# Strongly orthogonal geminals and a wrong pair integral in H₂

Writing the Coulomb integral $(pp|qq)$ in place of the pair-transfer integral $(pq|pq)$ inside a geminal gives a wrong energy. For H₂ it makes two neutral atoms attract each other as $-1/R$. Every quantity with a tilde below contains this mistake, and the equations of the wrong attempt that contain it are labelled with W.

## Conventions and model

Energies are in hartree ($E_\mathrm{h}$) and lengths in bohr. The nuclei are fixed, and the Hamiltonian is non-relativistic and spin-free. It consists of a one-electron operator $h$ for each electron (kinetic energy and nuclear attraction), the electron repulsion $1/r_{12}$ and the nuclear repulsion $V_\mathrm{nn}$. All orbitals are real. Two-electron integrals are written in charge-cloud notation, with electron 1 to the left of the bar and electron 2 to the right:

$$
(pq|rs)=\iint \phi_p(1)\phi_q(1)\,\frac{1}{r_{12}}\,\phi_r(2)\phi_s(2)\,d^3r_1\,d^3r_2 . \tag{1}
$$

A singlet geminal is a two-electron function $\psi(1,2)\,\Theta(\sigma_1,\sigma_2)$, where $\Theta$ is the normalised singlet spin function and $\psi$ is real, symmetric and normalised. We take $\psi$ to be expanded in a finite set of orbitals of finite kinetic energy. In an orthonormal basis its coefficients form a real symmetric matrix, and diagonalising this matrix gives the natural form

$$
\psi(1,2)=\sum_p c_p\,\phi_p(1)\phi_p(2),\qquad \sum_p c_p^2=1 . \tag{2}
$$

The natural orbitals $\phi_p$ are orthonormal, the $c_p$ may have either sign, and the occupation numbers are $n_p=2c_p^2$.

The model of H₂ has two protons at $\mathbf R_A$ and $\mathbf R_B$, a distance $R$ apart, so that $V_\mathrm{nn}=1/R$. Its assumed basis is one Gaussian on each proton,

$$
\chi_A(\mathbf r)=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_A|^2},
$$

and likewise $\chi_B$. All numbers below belong to this model. The overlap is $S=e^{-\alpha R^2/2}$. The squares $\chi_A^2$ and $\chi_B^2$ are Gaussian clouds of unit charge, and $\chi_A\chi_B$ is $S$ times the same cloud placed at the midpoint of the bond. Such a cloud has the Fourier transform $e^{-k^2/8\alpha}$ about its centre, so the Coulomb energies at a distance $d$ follow from

$$
f_\beta(d)=\frac{2}{\pi}\int_0^\infty e^{-k^2/4\beta}\,\frac{\sin kd}{kd}\,dk=\frac{\operatorname{erf}(\sqrt\beta\,d)}{d},\qquad f_\beta(0)=2\sqrt{\beta/\pi},
$$

with $\beta=2\alpha$ for a cloud and a point charge and $\beta=\alpha$ for two clouds. An isolated atom has the energy $\varepsilon=\tfrac32\alpha-f_{2\alpha}(0)$. We choose the exponent that minimises it, $\alpha=8/(9\pi)$, which gives $\varepsilon=-4/(3\pi)$ and $2\varepsilon=$ -0.8488 $E_\mathrm{h}$. Adding kinetic and nuclear terms gives

$$
h_{AA}=\varepsilon-f_{2\alpha}(R),\qquad h_{AB}=S\left[\tfrac12\alpha(3-\alpha R^2)-2f_{2\alpha}(R/2)\right],
$$

and the four distinct two-electron integrals are

$$
\begin{aligned}
U&=(AA|AA)=f_\alpha(0), & C&=(AA|BB)=f_\alpha(R),\\
L&=(AA|AB)=S f_\alpha(R/2), & X&=(AB|AB)=S^2 f_\alpha(0).
\end{aligned}
$$

The orthonormal symmetry orbitals are $\phi_{g,u}=(\chi_A\pm\chi_B)/\sqrt{2(1\pm S)}$, with the upper sign for $g$. Their one-electron energies are $h_{gg}=(h_{AA}+h_{AB})/(1+S)$ and $h_{uu}=(h_{AA}-h_{AB})/(1-S)$. Expanding the products $\phi_g^2$, $\phi_u^2$ and $\phi_g\phi_u$ in (1) gives

$$
\begin{aligned}
(gg|gg)&=\frac{U+C+4L+2X}{2(1+S)^2}, & (uu|uu)&=\frac{U+C-4L+2X}{2(1-S)^2},\\
(gg|uu)&=\frac{U+C-2X}{2(1-S^2)}, & (gu|gu)&=\frac{U-C}{2(1-S^2)}.
\end{aligned} \tag{3}
$$

The trial geminal is

$$
\psi(1,2)=\cos\theta\;\phi_g(1)\phi_g(2)-\sin\theta\;\phi_u(1)\phi_u(2),\qquad 0\le\theta\le\pi/2 . \tag{4}
$$

With $\phi_\pm=\sqrt{\cos\theta}\,\phi_g\pm\sqrt{\sin\theta}\,\phi_u$ it equals $\tfrac12[\phi_+(1)\phi_-(2)+\phi_-(1)\phi_+(2)]$. This is the perfect-pairing form: two orbitals, which need not be orthogonal, coupled to a singlet.

## The wrong attempt

Take two electrons in the geminal (2). Orthonormality removes the cross terms of the one-electron energy, which is $2\sum_p c_p^2h_{pp}$. The repulsion keeps its cross terms:

$$
\Big\langle\frac1{r_{12}}\Big\rangle=\sum_{p,q}c_pc_qV_{pq},\qquad
V_{pq}=\iint\phi_p(1)\phi_p(2)\,\frac1{r_{12}}\,\phi_q(1)\phi_q(2)\,d^3r_1\,d^3r_2 . \tag{5}
$$

The index $p$ stands twice to the left of the operator and $q$ twice to the right. The attempt copies this pattern into the bracket and reads it as the repulsion of the clouds $\phi_p^2$ and $\phi_q^2$:

$$
\tilde V_{pq}=(pp|qq)\qquad\text{(wrong)}. \tag{W1}
$$

The energy becomes

$$
\tilde E=2\sum_pc_p^2h_{pp}+\sum_{p,q}c_pc_q\,(pp|qq)+V_\mathrm{nn}\qquad\text{(wrong)}. \tag{W2}
$$

For H₂, define the energies of the two closed-shell determinants, their mean and half their difference:

$$
H_p=2h_{pp}+(pp|pp)+\frac1R\quad(p=g,u),\qquad M=\frac{H_g+H_u}{2},\qquad \Delta=\frac{H_u-H_g}{2}.
$$

If $v$ denotes the value used for the cross integral $V_{gu}$, the energy of (4) is

$$
H_g\cos^2\theta+H_u\sin^2\theta-2v\sin\theta\cos\theta=M-\Delta\cos2\theta-v\sin2\theta . \tag{6}
$$

For $v>0$ the minimum lies where the unit vector $(\cos2\theta,\sin2\theta)$ is parallel to $(\Delta,v)$. There

$$
E_\mathrm{min}=M-\sqrt{\Delta^2+v^2},\qquad n_u=2\sin^2\theta=1-\frac{\Delta}{\sqrt{\Delta^2+v^2}} . \tag{7}
$$

The attempt sets $\tilde v=(gg|uu)$ and arrives at the potential curve

$$
\tilde E(R)=M-\sqrt{\Delta^2+(gg|uu)^2}\qquad\text{(wrong)}. \tag{W3}
$$

Its wrong answer is a bond length of 2.05 bohr and a well depth, measured from $2\varepsilon$, of 0.335 $E_\mathrm{h}$ (9.11 eV).

## The symptom

Two checks fail to expose the mistake. For a geminal with a single term, (W2) gives the correct closed-shell energy $2h_{pp}+(pp|pp)+V_\mathrm{nn}$. For $R\to\infty$, (W3) tends to the correct limit $2\varepsilon$. The mistake shows in the way this limit is approached.

Let $\simeq$ denote equality up to terms that fall off faster than any power of $1/R$. Then $S$, $L$ and $X$ drop out and $C\simeq1/R$, so that

$$
h_{gg}\simeq h_{uu}\simeq\varepsilon-\frac1R,\qquad (gg|gg)\simeq(uu|uu)\simeq(gg|uu)\simeq\frac12\Big(U+\frac1R\Big).
$$

It follows that

$$
\Delta\simeq0,\qquad M\simeq2\varepsilon-\frac1R+\frac12\Big(U+\frac1R\Big), \tag{8}
$$

and (W3) becomes

$$
\tilde E(R)\simeq2\varepsilon-\frac1R\qquad\text{(wrong)}. \tag{W4}
$$

This is the attraction between two opposite unit charges. The state, however, contains no ions. With $\Delta\simeq0$ the minimum lies at $\theta\simeq\pi/4$, where (4) reduces to

$$
\psi\simeq\frac{\chi_A(1)\chi_B(2)+\chi_B(1)\chi_A(2)}{\sqrt2},
$$

with one electron on each atom. Two neutral spherical atoms that do not overlap have no electrostatic interaction. The attraction of each electron to the other proton contributes $-2/R$ in all, the protons repel with $+1/R$, and the electrons must repel with $+1/R$. In (W2) the electron repulsion of this state is

$$
\tfrac12(gg|gg)+\tfrac12(uu|uu)-(gg|uu)\simeq0 .
$$

The repulsion between the two electrons has been lost, which places the fault in the two-electron term.

A second symptom appears at finite distance. The four products $\chi_\mu(1)\chi_\nu(2)$, with $\mu,\nu\in\{A,B\}$, span a space that contains the geminal (4). With $S_{AA}=S_{BB}=1$ and $S_{AB}=S$, their overlap matrix is $S_{\mu\lambda}S_{\nu\kappa}$ and their Hamiltonian matrix is

$$
H_{\mu\nu,\lambda\kappa}=h_{\mu\lambda}S_{\nu\kappa}+S_{\mu\lambda}h_{\nu\kappa}+(\mu\lambda|\nu\kappa)+\frac{S_{\mu\lambda}S_{\nu\kappa}}{R}. \tag{9}
$$

At $R=$ 2 bohr the lowest root of this generalised eigenvalue problem is -0.9755 $E_\mathrm{h}$. By the Rayleigh–Ritz principle no function in the space has a lower energy. Yet (W3) gives -1.1834 $E_\mathrm{h}$, which is lower by 0.2079 $E_\mathrm{h}$. The wrong value is therefore not the expectation value of the Hamiltonian in any state of this basis.

## The faulty line

Equation (5) is correct, and the fault is (W1). In (5) the factors are grouped into bra and ket, whereas the bracket (1) groups them by electron. Electron 1 carries the product $\phi_p\phi_q$, and so does electron 2. Hence

$$
V_{pq}=(pq|pq). \tag{10}
$$

For $p\ne q$ this is the matrix element that transfers both electrons from $\phi_q$ to $\phi_p$. For real orbitals it has the same value as the exchange integral $(pq|qp)$. The Coulomb integral $(pp|qq)$ belongs to a configuration with one electron in $\phi_p$ and the other in $\phi_q$, and the natural form (2) contains no such configuration. The two integrals coincide for $p=q$, which is why the single-term check was passed.

What (W2) computes instead follows from $\sum_pc_p\phi_p(\mathbf r)^2=\psi(\mathbf r,\mathbf r)$:

$$
\sum_{p,q}c_pc_q\,(pp|qq)=\iint\frac{\psi(\mathbf r_1,\mathbf r_1)\,\psi(\mathbf r_2,\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
$$

This is the Coulomb self-interaction of the amplitude for finding both electrons at one point. The true repulsion has $\psi(\mathbf r_1,\mathbf r_2)^2$ in the numerator. For the covalent function $[\chi_A(1)\chi_B(2)+\chi_B(1)\chi_A(2)]/\sqrt{2(1+S^2)}$ the two expressions give, at any $R$,

$$
\text{true: }\ \frac{C+X}{1+S^2},\qquad\qquad\text{wrong: }\ \frac{2X}{1+S^2}.
$$

The slip replaces the long-range integral $C\simeq1/R$ by $X$, which vanishes as $S^2$. This accounts for the missing $1/R$ in (W4).

## The mended derivation

### Arai's subspace theorem

Consider $2N$ electrons in $N$ real singlet geminals $\psi_I$. The geminals are called strongly orthogonal if the overlap of any two vanishes already on integration over the coordinates of one electron. The spin sum is $\sum_\sigma\Theta(\sigma_1,\sigma)\Theta(\sigma_2,\sigma)=\tfrac12\delta_{\sigma_1\sigma_2}$, so the condition falls on the spatial parts:

$$
\int\psi_I(\mathbf r_1,\mathbf r)\,\psi_J(\mathbf r_2,\mathbf r)\,d^3r=0\quad\text{for all }\mathbf r_1,\mathbf r_2\text{ and }I\ne J. \tag{11}
$$

**Theorem (Arai).** Geminals are strongly orthogonal if and only if they can be expanded in mutually orthogonal orbital subspaces, one for each geminal.

For the proof, regard $\psi_I$ as the kernel of a symmetric integral operator $K_I$. Condition (11) then reads $K_IK_J=0$. The natural form (2) is the spectral decomposition

$$
K_I=\sum_{p\in I}c_p\,|\phi_p\rangle\langle\phi_p| ,
$$

where $p\in I$ labels the natural orbitals of geminal $I$ with $c_p\ne0$. For $p\in I$ and $q\in J$,

$$
0=\langle\phi_p|K_IK_J|\phi_q\rangle=c_pc_q\,\langle\phi_p|\phi_q\rangle .
$$

Since $c_pc_q\ne0$, the orbitals are orthogonal, and so are the subspaces that they span. Conversely, if the geminals are expanded in mutually orthogonal subspaces, each term of the integral (11) contains a vanishing orbital overlap. This completes the proof.

Ordinary orthogonality, $\operatorname{tr}(K_IK_J)=0$, is not sufficient. The two geminals $[\phi_1(1)\phi_1(2)\pm\phi_2(1)\phi_2(2)]/\sqrt2$ satisfy it and occupy the same subspace.

### The state

By the theorem, the natural orbitals of all the geminals together form one orthonormal set. We complete it to a basis and introduce fermion operators $a_{p\sigma}^\dagger$, $a_{p\sigma}$ with the canonical anticommutation relations. The pair operators $P_p^\dagger=a_{p\uparrow}^\dagger a_{p\downarrow}^\dagger$ commute with one another, and the antisymmetrised product of the geminals is

$$
|\Psi\rangle=\prod_{I=1}^N\Big(\sum_{p\in I}c_pP_p^\dagger\Big)|0\rangle .
$$

Multiplying out gives a sum of orthonormal Slater determinants. Each has one doubly occupied orbital in every subspace and no singly occupied orbital, and its coefficient is the product of the $N$ corresponding $c_p$. The norm is therefore $\prod_I\sum_{p\in I}c_p^2=1$. In the notation (1) the Hamiltonian is

$$
\hat H=\sum_{pq}\sum_\sigma h_{pq}\,a_{p\sigma}^\dagger a_{q\sigma}+\frac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,a_{p\sigma}^\dagger a_{r\tau}^\dagger a_{s\tau}a_{q\sigma}+V_\mathrm{nn}.
$$

A term contributes to $\langle\Psi|\hat H|\Psi\rangle$ when it leads back to a determinant with one pair in every subspace. There are three cases.

**One electron is moved.** For $p\ne q$ the operator $a_{p\sigma}^\dagger a_{q\sigma}$ either gives zero or breaks a pair. For $p=q$ it counts an electron that is present with probability $c_p^2$. The sum over spin gives $2\sum_pc_p^2h_{pp}$.

**Two electrons are removed from one subspace.** They must be the pair of that subspace, so $s=q$ and $\tau=-\sigma$. The creation operators must refill the same subspace with a pair, so $r=p$, with $p$ and $q$ in the same geminal $I$. For either value of $\sigma$ the operator equals $P_p^\dagger P_q$, whose expectation value is $c_pc_q$. The two values of $\sigma$ cancel the factor $\tfrac12$. Setting $r=p$ and $s=q$ in $(pq|rs)$ gives the contribution $c_pc_q(pq|pq)$, in agreement with (10).

**Two electrons are removed from different subspaces.** The orbitals $q\in I$ and $s\in J$ are left singly occupied, and both pairs must be restored. The choice $p=q$, $r=s$ gives a product of two number operators, with expectation value $c_q^2c_s^2$ for each of four spin combinations. The choice $p=s$, $r=q$ requires $\sigma=\tau$ and one anticommutation, and gives $-c_q^2c_s^2$ for each of two spin combinations. With the factor $\tfrac12$, the contribution is $c_q^2c_s^2[2(qq|ss)-(qs|sq)]$.

Collecting the three cases and renaming indices gives the energy of strongly orthogonal geminals:

$$
\boxed{\begin{aligned}
E={}&2\sum_pc_p^2h_{pp}+\sum_I\sum_{p,q\in I}c_pc_q\,(pq|pq)\\
&+\sum_{I\ne J}\sum_{p\in I}\sum_{q\in J}c_p^2c_q^2\,\big[2(pp|qq)-(pq|qp)\big]+V_\mathrm{nn}.
\end{aligned}} \tag{12}
$$

The sum over $I\ne J$ runs over ordered pairs, and the sum within a geminal includes $p=q$. The result holds for a spin-free Hamiltonian and real, normalised, strongly orthogonal singlet geminals in natural form. Coulomb integrals between different orbitals occur between geminals, weighted by the probabilities $c_p^2c_q^2$. Within a geminal the weights are the products of amplitudes $c_pc_q$, which carry a sign.

### Perfect pairing in H₂

With a single geminal the sum over $I\ne J$ is empty, and (12) reduces to (6) with $v=(gu|gu)$. This is positive by (3), because $U>C$. Equation (7) gives

$$
E(R)=M-\sqrt{\Delta^2+(gu|gu)^2}. \tag{13}
$$

At large distance $(gu|gu)\simeq\tfrac12(U-1/R)$, in which $1/R$ has the opposite sign to that in $(gg|uu)$. With (8),

$$
E(R)\simeq2\varepsilon-\frac1R+\frac12\Big(U+\frac1R\Big)-\frac12\Big(U-\frac1R\Big)=2\varepsilon ,
$$

and the spurious attraction is gone. At $R=$ 2 bohr, (13) gives -0.9755 $E_\mathrm{h}$, equal to the lowest eigenvalue obtained from (9). Both symptoms are removed.

## The size of the error

For fixed orbitals and coefficients, making the slip in (12) changes the energy by

$$
\tilde E-E=\sum_I\sum_{\substack{p,q\in I\\p\ne q}}c_pc_q\,D_{pq},\qquad D_{pq}=(pp|qq)-(pq|pq).
$$

For two different orthonormal orbitals $D_{pq}$ is positive, since

$$
D_{pq}=\frac12\iint\frac{[\phi_p(1)\phi_q(2)-\phi_q(1)\phi_p(2)]^2}{r_{12}}\,d^3r_1\,d^3r_2 .
$$

The slip therefore lowers the energy of any two-term geminal whose coefficients have opposite signs. For H₂ the change at fixed $\theta$ is $-D_{gu}\sin2\theta$, and (3) gives

$$
D_{gu}=\frac{C-X}{1-S^2}\simeq\frac1R .
$$

When each expression is minimised with respect to its own $\theta$, the difference between (W3) and (13) is

$$
\tilde E(R)-E(R)=-D_{gu}\,\frac{\tilde v+v}{\sqrt{\Delta^2+\tilde v^2}+\sqrt{\Delta^2+v^2}}, \tag{14}
$$

with $\tilde v=(gg|uu)$ and $v=(gu|gu)$. The fraction is positive and at most 1. The error is thus negative at every distance and bounded in magnitude by $D_{gu}$, and it approaches this bound as $\Delta\to0$. The table lists both energies, their difference and the bound in hartree, together with the occupation of $\phi_u$ from (7).

| $R$ (bohr) | $E$ | $\tilde E$ (wrong) | $\tilde E-E$ | $D_{gu}$ | $n_u$ | $\tilde n_u$ (wrong) |
|---|---|---|---|---|---|---|
| 1.0 | -0.7892 | -0.9472 | -0.1580 | 0.3888 | 0.013 | 0.204 |
| 2.0 | -0.9755 | -1.1834 | -0.2079 | 0.3546 | 0.046 | 0.368 |
| 3.0 | -0.9089 | -1.1503 | -0.2414 | 0.3020 | 0.189 | 0.584 |
| 4.0 | -0.8676 | -1.0971 | -0.2295 | 0.2455 | 0.489 | 0.758 |
| 6.0 | -0.8492 | -1.0156 | -0.1664 | 0.1666 | 0.935 | 0.963 |
| 10.0 | -0.8488 | -0.9488 | -0.1000 | 0.1000 | 1.000 | 1.000 |

Over this range the error is largest in magnitude at $R=$ 3.2 bohr, where it is -0.242 $E_\mathrm{h}$. In the last row it equals $-1/R$ to the figures shown.

The distance $R$ runs from 1 to 10 bohr in the figure, which shows the correct energy (13) and the wrong energy (W3) at the fixed exponent $\alpha=8/(9\pi)$. The correct curve levels off at the energy $2\varepsilon$ of two neutral atoms. The wrong curve lies below it throughout, has a much deeper well, and at large distance joins the curve $2\varepsilon-1/R$ of (W4), the attraction of two opposite unit charges.

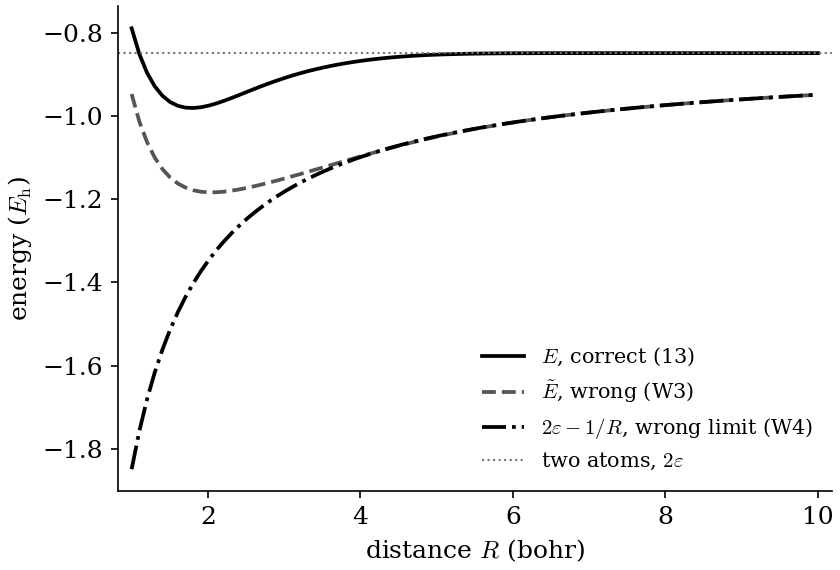

The correct curve of the model has its minimum at 1.79 bohr and a depth of 0.132 $E_\mathrm{h}$ (3.59 eV). The slip lengthens the bond by 0.26 bohr and multiplies the depth by 2.5. At the correct bond length it replaces the coupling $v=$ 0.118 $E_\mathrm{h}$ by $\tilde v=$ 0.482 $E_\mathrm{h}$. The energy gained relative to the single determinant, $H_g-E$, is 0.0155 $E_\mathrm{h}$, and the wrong formula reports 0.2120 $E_\mathrm{h}$. The occupation of $\phi_u$ rises from 0.034 to 0.324.

The wave function is therefore wrong as well. Let $\theta_0$ be the correct optimal angle and $\tilde\theta$ the angle that minimises the wrong expression. The correct energy (6) can be written as $M-\sqrt{\Delta^2+v^2}\,\cos2(\theta-\theta_0)$, so the geminal with the wrong coefficients lies above the minimum by

$$
\sqrt{\Delta^2+v^2}\,\big[1-\cos2(\tilde\theta-\theta_0)\big].
$$

At the correct bond length this is 0.0717 $E_\mathrm{h}$, which exceeds the whole gain $H_g-E$. At this distance the geminal optimised with the wrong integral has a higher true energy than the single determinant with both electrons in $\phi_g$.